An oscillating package on molten joints loses its energy to viscous shear beside the pads. The following problems build its quality factor Q.

Premises and conventions. A rigid package of mass m rests on N equal liquid joints. Each joint has height h and joins two equal circular pads of radius a, the lower one fixed. The joints are wide and flat, h ≪ a, so the liquid in the side bulge is left out. The package moves horizontally with a displacement amplitude X ≪ h, at fixed height and without rotation. The liquid is Newtonian and incompressible, with density ρ and viscosity μ, and its flow is laminar. It sticks to both pads, and its free side surface carries no shear. Oscillating quantities are real parts of complex amplitudes times exp(iωt), where ω is the angular frequency. The package velocity has the real amplitude U = ωX.

**Problem 1. One pad beside a deep liquid**

A flat wall oscillates in its own plane with velocity amplitude V relative to a deep liquid. How thick is the sheared layer, and how much power does it dissipate per unit area?

Solution. Let y be the distance from the wall and u(y) the liquid velocity relative to the deep liquid. The momentum equation is

iωρ u = μ d²u/dy².

The solution that equals V at the wall and vanishes far away is

u = V exp[−(1 + i)y/δ], with δ = √(2μ/(ρω)).

The length δ is the thickness of the Stokes layer. The velocity gradient has magnitude √2 (V/δ) exp(−y/δ). Averaging over time gives a factor 1/2, so the mean dissipated power per area is

½ μ ∫₀^∞ (2V²/δ²) exp(−2y/δ) dy = μV²/(2δ).

What counts is V, the slip between the wall and the liquid outside the layer. For a joint we therefore need the velocity of its core.

**Problem 2. How fast does the core of a joint move?**

The upper pad moves with velocity U and the lower pad is at rest. Take the side surface to respond quasi-statically: it stays pinned to both pad rims and keeps its curvature. Find the velocity averaged over the joint height.

Solution. Displace the upper pad by a small X along x. At the azimuth θ, measured from x, the upper rim moves outward by X cos θ while the lower rim stays. In a vertical section, the chord between the rims tilts and sweeps the triangular area ½hX cos θ. The chord length changes only at second order in X, so the bulge outside the chord keeps its area to first order. Divided by h, the swept area gives a mean outward displacement of ½X cos θ. The height-averaged velocity normal to the rim is therefore ½U cos θ.

Inside the flat joint the pressure p does not vary with height, because h ≪ a. The height-averaged horizontal velocity is a uniform part, caused by the pad motion, plus a constant times the horizontal gradient of p. Incompressibility makes its divergence zero, so p obeys Laplace's equation in the plane. A pressure linear in x satisfies this equation and the rim condition, and the solution is unique up to an added constant. The averaged velocity is thus U/2 along x everywhere under the pad.

Seen from the core, the upper pad slips by +U/2 and the lower pad by −U/2. Both pads carry a Stokes layer.

**Problem 3. What does one joint dissipate?**

Find the velocity profile for any ratio h/δ, the mean power lost per pad area, and its limit for δ ≪ h.

Solution. Let z run from 0 at the lower pad to h at the upper pad, and let λ = (1 + i)/δ. The uniform pressure gradient supplies the force density iωρU/2 that accelerates the core:

iωρ u = iωρU/2 + μ d²u/dz².

The profile

u = (U/2) {1 + sinh[λ(z − h/2)]/sinh(λh/2)}

satisfies this equation, is 0 at z = 0 and U at z = h, and has the height average U/2.

The shear stress at the upper pad is

μ du/dz = ½ μUλ coth(λh/2).

The force density from the pressure is a quarter period out of phase with the mean velocity, so it does no mean work. The fixed lower pad does no work either. The power that the package delivers through shear is therefore the whole loss. Per pad area it is

P₁ = ½ Re[½ μU²λ coth(λh/2)] = μU²F/(4δ),

F = (sinh s + sin s)/(cosh s − cos s), with s = h/δ.

For δ ≪ h, F tends to 1 and

P₁ = μU²/(4δ).

Problem 1 gives the same value: two layers, each with slip U/2, lose 2 × μ(U/2)²/(2δ). In the opposite limit, h ≪ δ, F tends to 2δ/h and P₁ becomes μU²/(2h), the mean loss of a linear shear profile.

The mean loss per pad area P₁, divided by its thin-layer value μU²/(4δ), is plotted against h/δ, with μ, U and δ held fixed. The full result follows the linear-shear limit in low joints and levels off at the value for two separate Stokes layers in high ones. In between it dips slightly below that value, to 0.917 at h/δ = π.

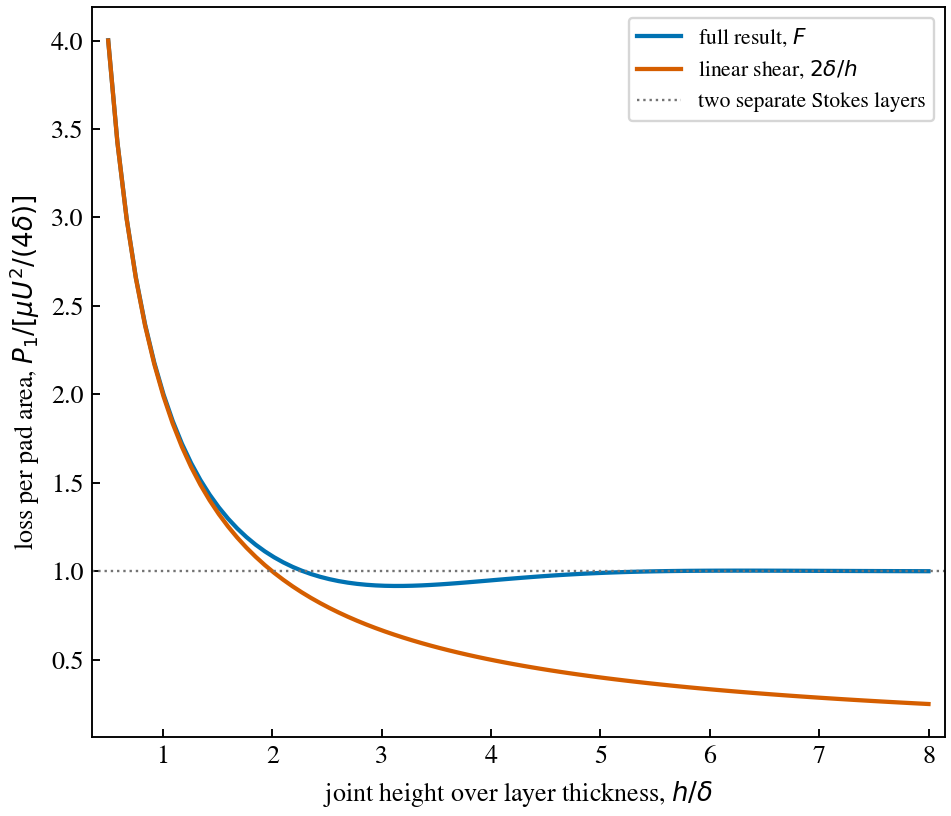

**Problem 4. From loss to quality factor**

Each joint acts as a lateral spring of stiffness k. Find Q for a heavy package with δ ≪ h, and the decay time of its oscillation.

Solution. Define Q as ω times the stored energy divided by the mean dissipated power. "Heavy" means that the kinetic energy of the liquid is small beside that of the package. With the core counted over the full height and moving at U/2, the ratio of the two energies is ρNπa²h/(4m). The stored energy is then ½mU², and the frequency follows from

ω² = Nk/m.

The total loss is Nπa²P₁, hence

Q = ω(½mU²)/[Nπa²μU²/(4δ)] = 2mωδ/(Nπa²μ).

Inserting δ gives the result:

**Q = 2m √(2ω/(ρμ)) / (Nπa²).**

The same loss corresponds to a drag force c times velocity, with c = Nπa²μ/(2δ), so that Q = mω/c. The shear stress also has an out-of-phase part, which for δ ≪ h is as large as the in-phase part. It acts as an added mass c/ω = m/Q, which is dropped for Q ≫ 1.

The free oscillation with drag c has an amplitude that decays as exp(−t/τ), with

τ = 2m/c = 2Q/ω.

Inserting ω = √(Nk/m) shows how the design enters:

Q = 2√2 (Nk)^(1/4) m^(3/4) / [Nπa² √(ρμ)].

At fixed k, N and a, a heavier package oscillates more slowly but has a higher Q. Its decay time grows as m^(5/4).

**Problem 5. A heavy sensor package on Sn-Bi balls**

A sensor package of mass 3 g sits on 40 Sn-Bi balls that have melted into wide joints. The pad radius is 1 mm and the joint height 0.2 mm. The model liquid has an assumed density of 8600 kg/m³ and an assumed viscosity of 2 mPa·s. The assumed lateral stiffness is 6 N/m per joint. Placement leaves an initial oscillation amplitude of 20 µm, and the solder stays liquid for 30 s. Does the amplitude fall to 2 µm before the solder freezes?

Solution. First find the frequency and the layer thickness:

ω = √(Nk/m) = 283 rad/s, or 45.0 Hz.

δ = √(2μ/(ρω)) = 40.6 µm.

Next check the premises:

• The layer is thin: δ/h = 0.203. The factor of Problem 3 is F = 0.9889.
• The joint is flat: h/a = 0.200.
• The package is heavy: the liquid-to-package energy ratio is 0.0180.

The quality factor follows from the thin-layer result:

Q = 2m √(2ω/(ρμ))/(Nπa²) = 274.

Keeping F gives Q/F = 277 instead. The added-mass fraction 1/Q is 0.00365.

The decay time is

τ = 2Q/ω = 1.94 s.

The amplitude reaches its target after

t = τ ln(X₀/X₁) = 4.46 s,

where X₀ is the initial and X₁ the target amplitude. This is shorter than the liquid time, so in this model the oscillation falls below the target before freezing. During one decay time τ the package completes Q/π = 87.2 cycles.

The comparison gives a design rule for this model: the liquid time must exceed (2Q/ω) ln(X₀/X₁). If it does not, the package can freeze with an offset larger than X₁, even though the joints pull it towards alignment.